# Pump window for an excitable laser neuron in the Yamada model

**Question.** A single-mode laser contains a gain section and a saturable absorber.

(a) Find the pump values for which a stable off state coexists with two lit steady states.
(b) Determine the stability of the lit states.
(c) Show that the coexistence window permits excitability, and state the condition on the upper lit state.
(d) Evaluate the results for a photonic-crystal nanolaser with $a=4$ and $B=1$.

## Premises and conventions

Let $G$ be the gain, $Q$ the absorption and $I\ge 0$ the photon density. Gain and absorption are measured in units of the cavity loss, time $t$ in photon lifetimes, and $I$ in units of the photon density that halves the steady gain. Spontaneous emission is omitted. The Yamada equations are

$$
\dot G=\gamma_G(A-G-GI),\qquad
\dot Q=\gamma_Q(B-Q-aQI),\qquad
\dot I=(G-Q-1)I .
$$

The pump $A$, absorber strength $B$, saturation ratio $a$ and recovery rates $\gamma_G,\gamma_Q$ are positive constants. Each rate is the photon lifetime divided by the recovery time of its section.

The laser is called *excitable* here if three conditions hold:

1. the off state is stable;
2. no lit steady state is stable;
3. a sudden addition of photons to the off state has a threshold: a kick below it decays, a kick above it makes the light regrow into a pulse, and in both cases the laser returns to the off state.

Condition 2 is needed because a stable lit state attracts a whole neighbourhood of itself. A perturbation that ends in this neighbourhood would leave the laser lit.

## (a) Steady states and the window

**Off state.** With $I=0$ the first two equations give $G=A$ and $Q=B$. The linearised equation for $I$ is $\dot I=(A-B-1)I$, and it does not involve the deviations of $G$ and $Q$. The three eigenvalues are therefore $-\gamma_G$, $-\gamma_Q$ and $A-B-1$. The off state is linearly stable for

$$A<1+B$$

and unstable for $A>1+B$.

**Lit states.** With $I>0$ the steady equations give

$$
G=\frac{A}{1+I},\qquad Q=\frac{B}{1+aI},\qquad G=1+Q .
$$

Eliminating $G$ and $Q$ gives the pump required for a photon density $I$:

$$
A=(1+I)\left(1+\frac{B}{1+aI}\right).
$$

Set $u=1+aI$, so that $u>1$ for a lit state and $1+I=(u+a-1)/a$. Multiplying out,

$$
A=P(u)=\frac1a\left[a-1+B+u+\frac{B(a-1)}{u}\right],\qquad
P'(u)=\frac1a\left[1-\frac{B(a-1)}{u^2}\right].
$$

At the edge $u=1$ the pump is $P(1)=1+B$, which is the stability limit of the off state.

- If $B(a-1)\le 1$, then $P'(u)>0$ for all $u>1$. Each lit state then has $A>1+B$, and none coexists with a stable off state.
- If $B(a-1)>1$, then $P$ falls from $1+B$ between $u=1$ and $u_m=\sqrt{B(a-1)}$, and rises without bound for $u>u_m$.

In the second case the minimum is

$$
P(u_m)=\frac{a-1+B+2\sqrt{B(a-1)}}{a}=\frac{(\sqrt{a-1}+\sqrt B)^2}{a}.
$$

A pump between this minimum and $1+B$ is met once on the falling branch and once on the rising branch. Hence a linearly stable off state coexists with two lit steady states precisely when

$$
\boxed{\;\frac{(\sqrt{a-1}+\sqrt B)^2}{a}<A<1+B,\qquad B(a-1)>1\;}
$$

The equation $P(u)=A$ is the quadratic $u^2-Su+B(a-1)=0$ with $S=aA-a+1-B$. Its solutions are

$$
u_\pm=\frac{S\pm\sqrt{S^2-4B(a-1)}}{2},\qquad I_\pm=\frac{u_\pm-1}{a}.
$$

The lower lit state $I_-$ lies on the falling branch, the upper lit state $I_+$ on the rising branch.

The pump $A$ required for a lit steady state is plotted against its photon density $I$, with $a=4$ and $B=1$ held fixed. Between the minimum at $A=1.866$ and the off-state stability limit $1+B$, each horizontal line meets the curve twice, as the line at $A=1.9$ shows: the left crossing is $I_-$ and the right one $I_+$.

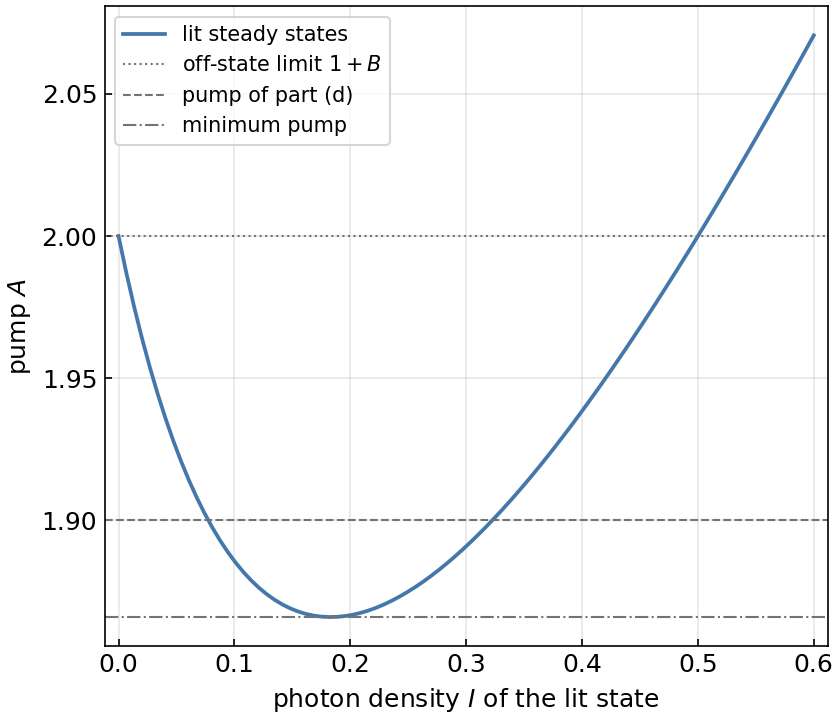

## (b) Stability of the lit states

In the order $(G,Q,I)$ the Jacobian at a lit state is

$$
\begin{pmatrix}
-p&0&-\gamma_G G\\
0&-r&-\gamma_Q aQ\\
I&-I&0
\end{pmatrix},
\qquad p=\gamma_G(1+I),\quad r=\gamma_Q(1+aI).
$$

The last diagonal entry is zero because $G-Q-1=0$. Expanding the determinant gives

$$
\lambda^3+c_2\lambda^2+c_1\lambda+c_0=0,
$$

$$
c_2=p+r,\qquad c_1=pr+I(\gamma_GG-\gamma_QaQ),\qquad
c_0=I(\gamma_GGr-\gamma_QaQp).
$$

For $c_0$, insert $p$, $r$ and $G=1+Q$:

$$
c_0=\gamma_G\gamma_QI\left[(1+Q)u-aQ(1+I)\right]
=\gamma_G\gamma_QI\left[u-(a-1)Q\right]
=\gamma_G\gamma_QI\left[u-\frac{B(a-1)}{u}\right].
$$

Thus $c_0$ has the sign of $P'(u)$.

**Lower lit state.** Here $c_0<0$. The product of the eigenvalues is $-c_0>0$, and their sum is $-c_2<0$. The cubic is negative at $\lambda=0$ and positive for large $\lambda$, so one eigenvalue is real and positive. The other two have a positive product and a negative sum, so both have negative real parts. The lower lit state is a saddle for all positive recovery rates.

**Upper lit state.** Here $c_0>0$ and $c_2>0$. By the Routh–Hurwitz theorem it is linearly stable if and only if $c_2c_1>c_0$. The difference simplifies:

$$
c_2c_1-c_0=pr(p+r)+I(\gamma_GGp-\gamma_QaQr).
$$

Since $G(1+I)=A$ and $Q(1+aI)=B$, we have $\gamma_GGp=\gamma_G^2A$ and $\gamma_QaQr=\gamma_Q^2aB$. Therefore

$$
c_2c_1-c_0=pr(p+r)+I(\gamma_G^2A-\gamma_Q^2aB).
$$

If this difference is negative, the cubic at $\lambda=-c_2$ equals $c_0-c_1c_2>0$. As the cubic tends to $-\infty$ for $\lambda\to-\infty$, it has a real root $\rho<-c_2$. The other two roots have the sum $-c_2-\rho>0$, so at least one has a positive real part. The upper lit state is thus unstable when

$$
\boxed{\;I_+(\gamma_Q^2aB-\gamma_G^2A)>pr(p+r)\big|_{I=I_+}\;}
$$

For equal recovery rates $\gamma_G=\gamma_Q=\gamma$ this becomes

$$
\gamma<\gamma_c=\frac{I_+(aB-A)}{(1+I_+)(1+aI_+)\left[2+(1+a)I_+\right]} .
$$

Within the window, $B(a-1)>1$ implies $aB>1+B>A$. Hence $\gamma_c>0$, and every pump in the window has a range of $\gamma$ in which the upper lit state is unstable.

## (c) Threshold, pulse and return

Conditions 1 and 2 are now expressed by inequalities. Condition 3 is proved for equal rates $\gamma$, a fixed pump in the window and sufficiently small $\gamma$.

**Fast stage.** Put $y=\gamma I$ and $n=G-Q-1$. The equations become

$$
\dot G=\gamma(A-G)-yG,\qquad \dot Q=\gamma(B-Q)-ayQ,\qquad \dot y=ny .
$$

A photon kick sets the initial state $G=A$, $Q=B$, $y=y_0>0$. On a fixed time interval the solution tends, as $\gamma\to0$ at fixed $y_0$, to the solution without the two recovery terms. For that limiting solution define $\theta(t)=\int_0^t y\,dt'$. Then

$$
G=Ae^{-\theta},\qquad Q=Be^{-a\theta},\qquad
n=N(\theta)=Ae^{-\theta}-Be^{-a\theta}-1 .
$$

Dividing $\dot y=ny$ by $\dot\theta=y$ gives $dy/d\theta=N(\theta)$, and integration gives

$$
y=y_0+W(\theta),\qquad
W(\theta)=A(1-e^{-\theta})-\frac Ba(1-e^{-a\theta})-\theta .
$$

**Sign of the net gain.** At the start $N(0)=A-B-1<0$, and $N\to-1$ for large $\theta$. The derivative $N'=-Ae^{-\theta}+aBe^{-a\theta}$ vanishes once, at $\theta=\ln(aB/A)/(a-1)>0$, where $N$ has its maximum. This maximum is positive, by the following comparison. Set $\theta=\ln(1+I)$. Bernoulli's inequality $(1+I)^a\ge1+aI$, valid for $a>1$, gives

$$
N(\theta)\ge\frac{A}{1+I}-\frac{B}{1+aI}-1
=\frac{A-P(u)}{1+I}.
$$

The right side is positive for $I_-<I<I_+$. Hence $N$ has two zeros $\theta_1<\theta_2$, is positive between them and negative outside them.

**Threshold.** It follows that $W$ falls to a minimum at $\theta_1$, rises until $\theta_2$ and then falls without bound. Define

$$y_{\rm th}=-W(\theta_1)>0 .$$

- For $y_0<y_{\rm th}$, $y$ falls monotonically to zero at some $\theta_\infty<\theta_1$.
- For $y_0>y_{\rm th}$, $y$ stays positive through $\theta_1$, regrows until $\theta_2$ and then falls to zero at some $\theta_\infty>\theta_2$.

In both cases $N(\theta_\infty)<0$. The zero of $y_0+W$ is therefore simple, and it is approached as $t\to\infty$.

**Return to the off state.** With recovery restored,

$$
\dot n=-\gamma(d+n)+y(aQ-G),\qquad d=1+B-A>0 .
$$

Let $m=\min(d,|N(\theta_\infty)|)$. Choose a time $T$ at which the limiting solution has $n<-3m/4$ and $y<m^2/(16aB)$. For sufficiently small $\gamma$ the full solution satisfies the same two inequalities at $T$. The equations keep $0\le Q\le B$ and $G\ge0$, so $y(aQ-G)\le aBy$.

As long as $n\le-m/2$ has held since $T$, $y$ decays at least as fast as $e^{-m(t-T)/2}$, and

$$\int_T^t y\,dt'\le\frac{2y(T)}{m}<\frac{m}{8aB}.$$

Solving the linear equation for $n$ then gives

$$
n(t)\le-d\left(1-e^{-\gamma(t-T)}\right)+n(T)e^{-\gamma(t-T)}+aB\int_T^ty\,dt'
<-\frac{3m}{4}+\frac m8<-\frac m2 .
$$

So $n$ never reaches $-m/2$, and the bound holds for all later times. Therefore $y\to0$, and then $G\to A$ and $Q\to B$. The laser returns to the off state after either kind of kick.

**Conclusion.** In the window of part (a), excitability requires the upper lit state to be unstable. For equal recovery rates, each pump in the window satisfies all three conditions when $\gamma$ is sufficiently small; the kicks below and above threshold are held fixed in $y_0$ while $\gamma$ is reduced.

## (d) Photonic-crystal nanolaser

Take $a=4$, $B=1$ and the pump $A=1.9$. The model nanolaser has an assumed photon lifetime of 2 ps and an assumed common recovery time of 200 ps for gain and absorber. Hence $\gamma=0.0100$.

**Window.** The condition $B(a-1)=3>1$ holds, and

$$
\frac{(\sqrt3+1)^2}{4}=1+\frac{\sqrt3}{2}=1.866<A<2 .
$$

The chosen pump lies inside. The quadratic for $u$ gives the two lit states:

| State | $I$ | $G$ | $Q$ |
|---|---|---|---|
| lower | 0.0775 | 1.76 | 0.763 |
| upper | 0.322 | 1.44 | 0.437 |

**Upper lit state.** The critical rate is $\gamma_c=0.0619$, which exceeds $\gamma$. The upper state is therefore unstable. Equivalently, the common recovery time must exceed 32.3 ps at this photon lifetime. The cubic has a complex pair of roots with positive real part, which corresponds to a growth rate of 5.39 ns$^{-1}$. Conditions 1 and 2 are met.

**Pulse in the limit $\gamma\to0$.** For the same $A$, $B$ and $a$, the net gain changes sign at $\theta_1=0.0580$ and $\theta_2=0.527$. The threshold kick is

$$y_{\rm th}=-W(\theta_1)=0.00270.$$

As $y_0$ approaches this threshold from above, the peak of the regrown pulse tends to

$$y_{\rm th}+W(\theta_2)=0.0344,$$

which is 12.7 times the kick. The final value $\theta_\infty$ tends to 0.845, whereas it stays below $\theta_1$ for every kick under the threshold. This jump is the all-or-none response of the laser neuron in the slow-recovery limit.